# Does a held voltage bend the logarithmic retention line of a gold-nanocrystal memory film?

**Question**

I am modelling a charge-trapping switch: gold nanocrystals dispersed through a SiO₂ film, each storing one electron that can tunnel to the electrode at $x=0$. With a release rate $\nu e^{-2\kappa x}$, the emptied front sits at $x_f=\ln(\nu t)/(2\kappa)$. For a uniform density $n$ of stored electrons, the areal loss is then $n\ln 10/(2\kappa)$ per decade of time until the front crosses the film.

This treats $\kappa$ as one constant. Suppose the device is held at a small voltage that pushes electrons towards that electrode. Where does the derivation break, and how large is the first correction after 3 × 10⁸ s?

---

**Answer**

The voltage tilts the barrier, so the tunnelling exponent is no longer linear in distance. To first order the loss per decade grows by the fraction $qFx/(2\phi)$, where $F$ is the field, $\phi$ the barrier height at the nanocrystal and $x$ the depth of the front. In the model below that is about 4.0 percent in the last decade. The time needed to empty a given depth changes much more.

### Where the flat barrier enters

Let $p(x,t)$ be the probability that a site at distance $x$ still holds its electron. Without refilling,

$$p(x,t)=\exp\!\left[-\nu t\,e^{-S(x)}\right],$$

where $S$ is the WKB exponent

$$S(x)=\frac{2}{\hbar}\int_0^x\sqrt{2m\,U(s)}\,ds .$$

Here $s$ is the distance from the site towards the electrode, $m$ the tunnelling mass, and $U(s)$ the height of the oxide conduction band above the electron's level. The front is defined by $\nu t\,e^{-S}=1$, or $S(x_f)=\ln(\nu t)$.

The flat-barrier assumption is $U(s)=\phi$. It gives $S=2\kappa x$ with $\kappa=\sqrt{2m\phi}/\hbar$, and hence the front

$$x_0(t)=\frac{\ln(\nu t)}{2\kappa}.$$

The profile $p$ then depends on $x-x_0(t)$ alone. It moves without changing shape, so treating it as a step does not alter the loss per decade while the profile lies well inside the film.

### Putting the field back

Take $F>0$ as the magnitude of a uniform field that pushes electrons towards $x=0$. The barrier seen on the way out is

$$U(s)=\phi-qFs=\phi\left(1-\frac{s}{\ell}\right),\qquad \ell=\frac{\phi}{qF},$$

with $q$ the elementary charge. For $x<\ell$ the integral is

$$S(x)=\frac{4\kappa\ell}{3}\left[1-\left(1-\frac{x}{\ell}\right)^{3/2}\right]
=2\kappa x-\frac{\kappa x^2}{2\ell}+\dots$$

Setting $S(x_f)=\ln(\nu t)=2\kappa x_0$ and solving for the front gives

$$x_f=\ell\left[1-\left(1-\frac{3x_0}{2\ell}\right)^{2/3}\right]
=x_0+\frac{x_0^2}{4\ell}+\dots$$

The depth therefore gains the fraction $x_0/(4\ell)$. Differentiating with respect to $\ln t$, and using $dx_0/d\ln t=1/(2\kappa)$, gives the areal loss $N$ per unit of $\ln t$:

$$\frac{dN}{d\ln t}=n\frac{dx_f}{d\ln t}=\frac{n}{2\kappa}\left(1+\frac{x_0}{2\ell}+\dots\right).$$

The slope gains twice the fraction that the depth does, because the added depth is quadratic in $x_0$. For a whole decade, subtracting the two front positions gives

$$\Delta N=\frac{n\ln 10}{2\kappa}\left(1+\frac{\bar x}{2\ell}+\dots\right),$$

where $\bar x$ is the mean of $x_0$ at the start and end of the decade. The retention line bends towards faster loss as the front advances.

### Size in the gold-nanocrystal film

The model uses these values:

- **Barrier:** the gold work function is 5.33 eV for the (111) surface (compiled value, Patra 2017). With an assumed oxide electron affinity of 0.9 eV, and the stored electron placed at the gold Fermi level, $\phi=$ 4.43 eV.
- **Tunnelling:** the assumed mass is 0.4 free-electron masses and the assumed attempt rate is $\nu=$ 10¹³ s⁻¹. These give $2\kappa=$ 13.6 nm⁻¹.
- **Film and bias:** the thickness is 20 nm and the held voltage is 2 V, between electrodes of equal work function. The field is 0.100 V/nm, and $\ell=$ 44.3 nm.
- **Stored electrons:** $n=$ 10¹⁷ cm⁻³ at the start.

The nanocrystals are treated as points. Their charging energy, image forces and refilling are left out, $\nu$ is independent of field and position, and the electrode has empty states at the electron's level. Because some parameters are assumed, the results belong to this model.

| Time (s) | Flat-barrier front (nm) | First-order front (nm) | Gain in slope (percent) |
|---:|---:|---:|---:|
| 1 | 2.19 | 2.22 | 2.5 |
| 3 × 10⁸ | 3.63 | 3.70 | 4.1 |

Over the decade ending at 3 × 10⁸ s, the flat-barrier law gives a loss of 1.69 × 10⁹ cm⁻². The first correction raises it to 1.76 × 10⁹ cm⁻², a gain of 4.00 percent. The closed expression for $x_f$ gives a gain of 4.35 percent. Integrating the gradual profile $p$ across the film, instead of using a step, gives 4.41 percent.

The gain in loss per decade climbs as the front advances, and the first-order correction falls slightly further below the closed expression at later times. Both are plotted relative to the flat-barrier law against the time at which the decade ends, for a held voltage of 2 V across the 20 nm film and the other model values listed above.

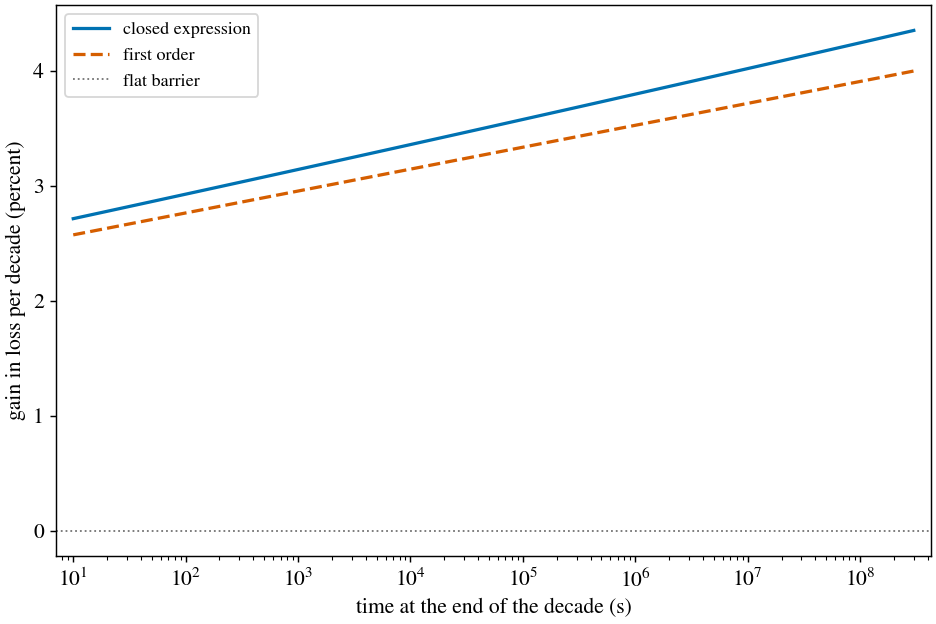

The stored charge also makes a field. For a uniformly filled film between electrodes at equal potential, half the field lines end on each electrode, so the field at the electrode is $qnd/(2\varepsilon_r\varepsilon_0)$, with $d$ the film thickness. With an assumed relative permittivity $\varepsilon_r=$ 3.9, this is 4.6 percent of the applied field at the start. It falls as electrons leave, so the uniform-field premise holds to that accuracy between the front and the electrode.

### The same correction, read as time

Fix a depth $x$ and ask when the front reaches it. Since $t=e^{S(x)}/\nu$, the ratio of the times with and without the field is

$$\frac{t_F}{t_0}=e^{S(x)-2\kappa x}\approx\exp\!\left(-\frac{\kappa x^2}{2\ell}\right).$$

At the depth that the flat-barrier law empties in 3 × 10⁸ s, the first-order exponent makes emptying faster by a factor of 2.75. The full WKB exponent gives 2.79. A depth correction of 2.0 percent becomes this factor because it multiplies the large exponent $2\kappa x=$ 49.5.

For the charge lost per decade, the flat-barrier law is therefore off by a few percent in this model. For the time at which a chosen layer has emptied, the tilt has to be kept in the exponent.